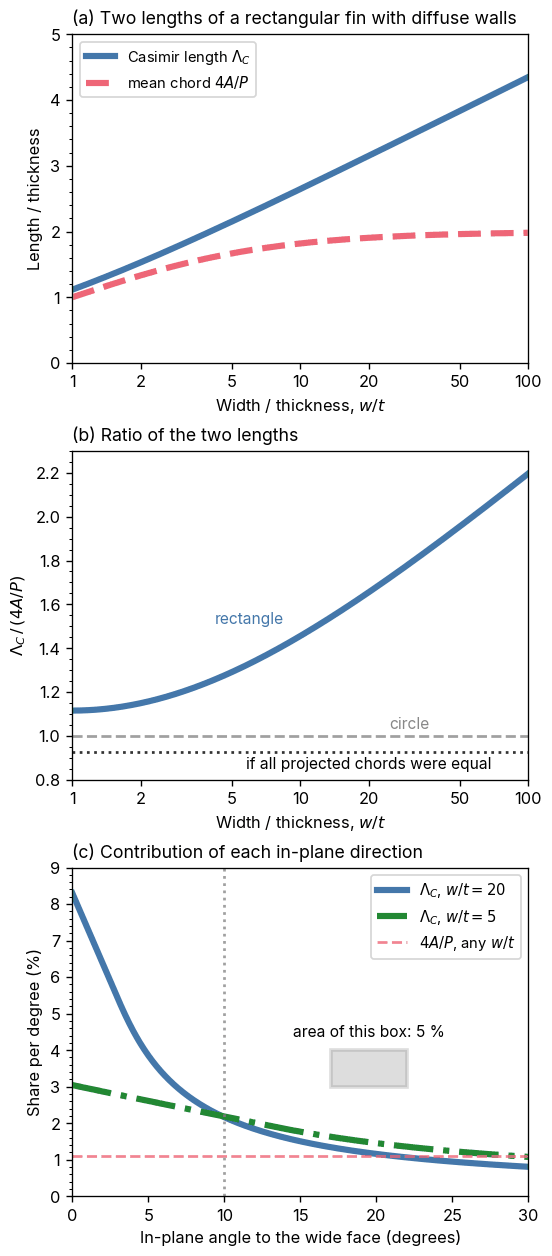

The blue line in (a) keeps climbing as the fin widens, while the dashed one flattens. $\Lambda_C$ is the length that sets heat conduction along the fin, calculated here for carriers scattered only by rough, diffuse walls. Thickness $t$ stays fixed, so where does the extra length come from?

My guess: from carriers that, seen in the cross-section, move almost parallel to the wide faces. Only they have much to gain when the side walls move apart.

Test: widen the fin from $w/t=5$ to 20, and count directions within 10° of the wide face. In (c), area is share.

- Green, left of the dotted line: almost straight, mean height 2.6, so 26 %.
- Blue: four strips, each 2.5° wide. I read the height at the middle of each, add them and multiply by 2.5. About 44 %.

The curves meet near 10°, yet the areas behind them are very different.

Now turn shares into lengths, multiplying each by its own $\Lambda_C/t$ from (a). I get about $0.56\,t$ for the narrower fin and $1.39\,t$ for the wider one: a gain of $0.8\,t$.

Compare that with the whole rise of the blue line between 5 and 20. One ninth of the directions supplies most of it. The guess holds.